Take an isolated atom with one empty orbital. If a missing core electron attracts whatever enters that orbital with energy $U$, the level falls by exactly $U$, because an added electron spends all its time there.

Now build the atom into an endless model chain of alternating upper- and lower-energy sites, with independent, spinless electrons filling the lower band. Each dot marks the level that an added electron takes when one site has the core hole.

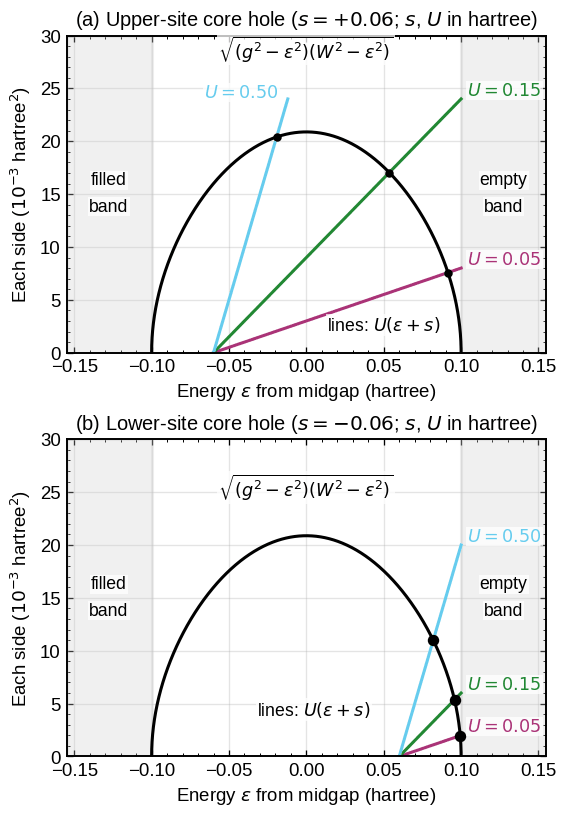

One rule carries over: for a small rise in $U$, the level falls by that rise times the electron's share on the core-hole site. What changes is the share, and the dots let you estimate it.

In panel (a), go from the magenta line to the green one. $U$ grows by 0.10 hartree and the dot moves left by about 0.04, so the average share is about 0.4. Repeat this from green to light blue, where $U$ grows by 0.35: the share is only about half as large.

A weak pull leaves the electron spread along the chain; a stronger one first raises its share. But the hole also draws in filled-band electrons, and a site holds only one, so the share eventually falls. The atom's level could sink without limit; here, ever steeper lines bring the dot only towards their common foot.